Vapour to solid composition of GaInAs in chloride and hydride vapour epitaxy

A vapour that carries GaCl and InCl deposits an alloy Ga(x)In(1−x)As. The task is to find x from the ratio of the two chloride pressures when the growing solid is in equilibrium with the gas that touches it. The derivation gives the Gibbs energy of the solid, then the equilibrium of each deposition reaction, then their ratio. A mass balance connects the result with the feed of a reactor.

1. Premises and conventions

(a) Temperature T and total pressure P are uniform and constant. The gas is an ideal mixture. Pressures enter logarithms and equilibrium constants divided by the standard pressure p° = 100000 Pa. The symbol p(i) denotes the partial pressure of species i in the gas at the growing surface.

(b) The solid layer that exchanges atoms with the gas has one composition x. Here x is the fraction of the group III sites that hold Ga, and 1−x is the fraction that hold In. All group V sites hold As.

(c) The solid is a regular solution of GaAs and InAs with an interaction parameter W, in joules per mole of formula units. W does not depend on x or T. Strain energy and surface energy are left out of the model.

(d) The reference states of the solid are pure GaAs and pure InAs, in the crystal structure of the alloy, at T and P. Their molar Gibbs energies are μ*(GaAs) and μ*(InAs).

(e) Gas and solid layer are in equilibrium with respect to both deposition reactions, each written for one metal atom:

GaCl + ¼ As₄ + ½ H₂ ⇌ GaAs(alloy) + HCl   (1)
InCl + ¼ As₄ + ½ H₂ ⇌ InAs(alloy) + HCl   (2)

R is the gas constant and ln the natural logarithm. The abbreviation w = W/(RT) is a pure number.

2. Chemical potentials in the solid

One mole of formula units of the alloy has the Gibbs energy

g(x) = x μ*(GaAs) + (1−x) μ*(InAs) + RT[x ln x + (1−x) ln(1−x)] + W x(1−x).   (3)

The first two terms describe the unmixed binaries. The bracket is the contribution of the ideal entropy of mixing on the group III sites. The last term is the regular-solution energy; for W > 0 it raises the energy of the mixture above that of the separate binaries.

Let the layer hold n₁ moles of GaAs and n₂ moles of InAs, with n = n₁ + n₂ and x = n₁/n. Its Gibbs energy is n g(x). The chemical potential of GaAs is the derivative with respect to n₁ at fixed n₂. Since ∂x/∂n₁ = (1−x)/n,

μ(GaAs) = g + (1−x) g′.   (4)

Likewise ∂x/∂n₂ = −x/n, so

μ(InAs) = g − x g′.   (5)

The derivative of (3) is

g′ = μ*(GaAs) − μ*(InAs) + RT ln[x/(1−x)] + W(1−2x).   (6)

Insert (3) and (6) into (4) and collect the terms one kind at a time.

Reference terms: x μ*(GaAs) + (1−x) μ*(InAs) + (1−x)[μ*(GaAs) − μ*(InAs)] = μ*(GaAs).

Entropy terms, divided by RT: x ln x + (1−x) ln(1−x) + (1−x) ln x − (1−x) ln(1−x) = ln x.

Interaction terms, divided by W: x(1−x) + (1−x)(1−2x) = (1−x)(1−x) = (1−x)².

Therefore

μ(GaAs) = μ*(GaAs) + RT ln x + W(1−x)².   (7)

The same collection in (5) leaves μ*(InAs) from the reference terms, RT ln(1−x) from the entropy terms, and W[x(1−x) − x(1−2x)] = W x² from the interaction terms:

μ(InAs) = μ*(InAs) + RT ln(1−x) + W x².   (8)

The activity a of a component is defined by μ = μ* + RT ln a. Equations (7) and (8) then give

a(GaAs) = x exp[w(1−x)²],   a(InAs) = (1−x) exp[w x²].   (9)

Each activity tends to 1 when its component becomes pure, in agreement with the chosen reference states.

3. Equilibrium of the two deposition reactions

Let ξ₁ and ξ₂ be the extents of reactions (1) and (2). At constant T and P, the total Gibbs energy of gas and solid layer has its minimum at equilibrium. Every species is present, so each extent can change in either direction. Both first derivatives must therefore vanish. For reaction (1) this gives

μ(GaAs) + μ(HCl) − μ(GaCl) − ¼ μ(As₄) − ½ μ(H₂) = 0.   (10)

For a species i of the ideal gas, μ(i) = μ°(i) + RT ln[p(i)/p°]. Collect the standard potentials in

ΔG(Ga) = μ*(GaAs) + μ°(HCl) − μ°(GaCl) − ¼ μ°(As₄) − ½ μ°(H₂)

and define the binary deposition constant K(Ga) = exp[−ΔG(Ga)/(RT)]. Equation (10), divided by RT and exponentiated, becomes

K(Ga) = a(GaAs) p(HCl) / [p(GaCl) p(As₄)^¼ p(H₂)^½],   (11)

where each p stands for p/p°. The steps for reaction (2) are the same with In in place of Ga:

K(In) = a(InAs) p(HCl) / [p(InCl) p(As₄)^¼ p(H₂)^½].   (12)

Both constants refer to deposition of a pure binary, for which the activity in the numerator is 1. The alloy enters through the activities alone.

4. The ratio of the two conditions

Solve (11) for a(GaAs) and (12) for a(InAs), then divide:

a(GaAs)/a(InAs) = [K(Ga)/K(In)] · [p(GaCl)/p(InCl)].   (13)

The factors p(As₄)^¼, p(H₂)^½ and p(HCl) occur with the same powers in both conditions, because each reaction is written for one metal atom. They cancel, and so does p°.

The left side follows from (9):

a(GaAs)/a(InAs) = [x/(1−x)] exp{w[(1−x)² − x²]}.

Since (1−x)² − x² = 1 − 2x, the result is

[x/(1−x)] exp[W(1−2x)/(RT)] = [K(Ga)/K(In)] · [p(GaCl)/p(InCl)].   (14)

With the abbreviations κ = K(Ga)/K(In) and ρ = p(GaCl)/p(InCl), equation (14) reads

[x/(1−x)] exp[w(1−2x)] = κρ.   (15)

Subtracting reaction (2) from reaction (1) shows the chemistry behind the cancellation:

GaCl + InAs(alloy) ⇌ InCl + GaAs(alloy).   (16)

This exchange contains no As₄, H₂ or HCl. Its equilibrium constant is κ, with the standard Gibbs energy

ΔG(ex) = ΔG(Ga) − ΔG(In) = μ*(GaAs) + μ°(InCl) − μ*(InAs) − μ°(GaCl).

The choice of arsenic species is therefore immaterial for κ. If ½ As₂ replaces ¼ As₄ in both reactions, both standard Gibbs energies change by the same amount, ¼ μ°(As₄) − ½ μ°(As₂). Both binary constants then acquire the same factor, and their ratio stays as it was.

The cancellation concerns the relation between x and the chloride ratio at the surface. The separate conditions (11) and (12) remain in force. For given T, x and pressures of As₄, H₂ and HCl, they fix p(GaCl) and p(InCl) individually. A change in p(HCl) at fixed x, p(As₄) and p(H₂) scales both chloride pressures by the same factor and leaves ρ unchanged.

5. One composition for each vapour ratio

Take the logarithm of (15) and call its left side L:

L(x) = ln[x/(1−x)] + w(1−2x) = ln κ + ln ρ.   (17)

Its derivative is

L′(x) = 1/[x(1−x)] − 2w.   (18)

The product x(1−x) is at most ¼, so L′ is at least 4 − 2w. For w < 2, L rises steadily from −∞ at x → 0 to +∞ at x → 1. Each positive ρ then belongs to one and the same x, whichever way the equation is solved.

The condition also has a meaning for the solid. Differentiating (6) gives g″ = RT L′. For w < 2 the curve g(x) is convex at every composition, so splitting a uniform alloy into two alloys of different x with the same mean would raise the Gibbs energy. The remaining sections take w < 2.

For W > 0 the exponential in (15) is smaller than 1 when x > ½. A Ga-rich alloy with a given x then needs a smaller chloride ratio ρ than an ideal solution with the same κ. At x = ½ the exponential equals 1, and ρ = 1/κ for any W.

6. Sensitivity to the chloride ratio

At constant T, differentiate (17) with respect to ln ρ. This gives L′ dx/d(ln ρ) = 1, so

dx/d(ln ρ) = x(1−x) / [1 − 2w x(1−x)].   (19)

The denominator is positive for w < 2. For W > 0 it is smaller than 1, so the interaction makes the composition respond more strongly to the vapour ratio than in an ideal solution at the same x.

In the Ga-rich range the In fraction y = 1−x is a convenient variable. Put x = 1−y into (15) and invert both sides:

[y/(1−y)] exp[w(1−2y)] = 1/(κρ).

Multiplication by (1−y) exp[−w(1−2y)] gives y = (1−y) exp[−w(1−2y)]/(κρ). When κρ grows without bound, y tends to zero and the prefactor tends to exp(−w). The leading form is

y ≈ exp(−w)/(κρ) = exp(−w) · [K(In)/K(Ga)] · [p(InCl)/p(GaCl)].   (20)

In this limit the In fraction is proportional to the InCl pressure at fixed GaCl pressure. For W > 0 the factor exp(−w) lowers the incorporation of In below that of an ideal solution.

7. Sensitivity to temperature

Let ΔH(ex) be the standard enthalpy of the exchange (16). The Gibbs–Helmholtz equation at constant P gives d(ln κ)/dT = ΔH(ex)/(RT²). Keep ρ constant and differentiate (17) with respect to T. Since w = W/(RT) and W is constant, dw/dT = −W/(RT²), and

L′ dx/dT − W(1−2x)/(RT²) = ΔH(ex)/(RT²).

Solving for the slope gives

dx/dT = {[ΔH(ex) + W(1−2x)]/(RT²)} · x(1−x)/[1 − 2w x(1−x)].   (21)

The sum in square brackets is the enthalpy of the exchange in an alloy of composition x. The factor after the dot is the sensitivity (19), which is positive. Heating at a fixed chloride ratio therefore lowers x if ΔH(ex) < W(2x−1) and raises it if ΔH(ex) > W(2x−1).

8. From the surface pressures to the feed

The pressures in (14) belong to the gas in contact with the solid. Deposition removes Ga and In in the proportion x : (1−x), which can differ from their proportion in the feed. A steady, well-mixed deposition zone gives a closed relation between the two.

The additional premises are these. The gas in the zone has one composition, and the leaving gas has that same composition. GaCl and InCl are the sole carriers of Ga and In in it. The deposit has the uniform composition x given by (14).

Let F be the total molar feed rate of Ga and In together, z the Ga fraction of this feed, and f the fraction of F that is deposited. The metal leaving in the gas amounts to (1−f)F. Its Ga fraction is

v = p(GaCl)/[p(GaCl) + p(InCl)] = ρ/(1+ρ).   (22)

The balance for Ga is zF = f xF + (1−f)vF, hence

z = f x + (1−f) v.   (23)

The feed composition lies between those of the solid and the gas, weighted by the amounts of metal in each. A change in the total number of gas molecules during deposition does not affect (23), because v is a ratio of two amounts in the same gas.

Substituting ρ from (15) into (22) expresses v through x:

v(x) = x E/[x E + κ(1−x)],   E = exp[w(1−2x)].   (24)

For a target x, equation (24) gives v and (23) gives the required feed fraction z directly. For a prescribed z and f, the two equations together determine x. For w < 2, v increases with x, so the right side of (23) increases from 0 to 1 and the solution is unique.

Two limits check the balance. For f → 0 the feed fraction equals v, so the feed ratio can be inserted in (14). For f → 1 the solid takes up all the metal and x = z, whatever the values of κ and W.

The deposited fraction f is itself set by the conditions (11) and (12) and the feeds of all species. In (23) it serves as a known operating quantity.

9. Numerical illustration: Ga-rich GaInAs at 1000 K

The target is x = 0.9. The following values define a model alloy and its gas:

Assumed interaction parameter: W = 10 kJ/mol
Assumed binary constants: K(Ga) = 6 and K(In) = 0.5
Prescribed pressures at the surface: p(As₄) = 200 Pa, p(H₂) = 90000 Pa, p(HCl) = 500 Pa
Prescribed deposited fraction: f = 0.2

The results are those of this model, since W and the two constants are assumed.

Step 1: interaction and constants. The parameter w = W/(RT) is 1.20, which is below 2, so the composition is unique. The ratio of the binary constants is κ = 12.

Step 2: chloride ratio. The site ratio x/(1−x) is 9.0 and the exponential exp[w(1−2x)] is 0.382. Their product is κρ = 3.44. Division by κ gives

ρ = p(GaCl)/p(InCl) = 0.287.

The Ga-rich solid is in equilibrium with a gas that contains more InCl than GaCl. The cause is the assumed preference for GaAs deposition expressed by κ, together with the interaction term. An ideal solution with the same κ would need ρ = 0.750 for the same x.

Step 3: individual pressures. From (9), a(GaAs) = 0.911 and a(InAs) = 0.265. Equations (11) and (12) then give p(GaCl) = 378 Pa and p(InCl) = 1320 Pa. Their ratio is 0.287, the value found in step 2 without using the pressures of As₄, H₂ and HCl.

Step 4: sensitivity. Equation (19) gives dx/d(ln ρ) = 0.115. To first order, a rise of ρ by 1 % raises x by 0.00115. The limiting form (20) gives an In fraction of 0.0874, compared with the value 0.100 of the full equation.

Step 5: feed. The Ga fraction of the metal in the gas is v = 0.223. With the prescribed f, equation (23) requires the feed fraction

z = 0.358.

The feed thus has to be richer in Ga than the gas at the surface, because the deposit removes Ga preferentially.

Step 6: check of the chlorine balance. Let the metals enter as GaCl and InCl, and let reactions (1) and (2) be the only ones that change the amount of HCl. Each deposited metal atom releases one HCl. Expressed as a partial pressure in the leaving gas, the released HCl is f[p(GaCl) + p(InCl)]/(1−f) = 425 Pa. This is less than the prescribed p(HCl). The remainder, 75.3 Pa, is HCl supplied with the feed, so the chosen f and pressures are compatible.

Step 7: effect of neglecting depletion. Suppose that the feed fraction is set equal to the value v of step 5, while the other feeds are adjusted to keep f at 0.2. Equations (23) and (24) then give x = 0.692 instead of the target 0.9. In this model the correct vapour ratio at the surface yields the target alloy, whereas the same ratio in the feed yields an alloy with less Ga.

Step 7 can be read from a plot of the feed fraction z required by (23) and (24) against the solid composition x, for four deposited fractions f at T = 1000 K and with the assumed W, K(Ga) and K(In) held fixed. The horizontal line marks a feed fraction equal to the v of step 5: it meets the curve for f = 0 at the target x = 0.9, but the curve for f = 0.2 already at x = 0.692. As f grows, the curves approach the diagonal z = x.

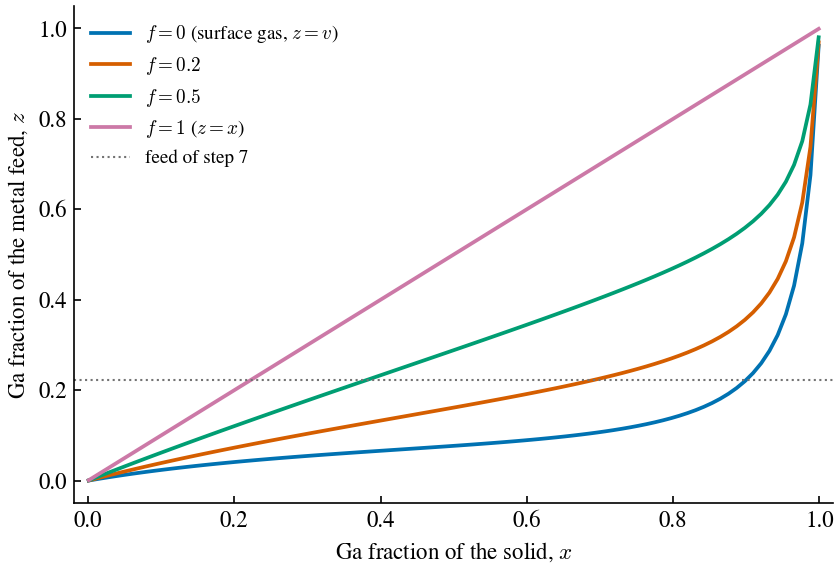

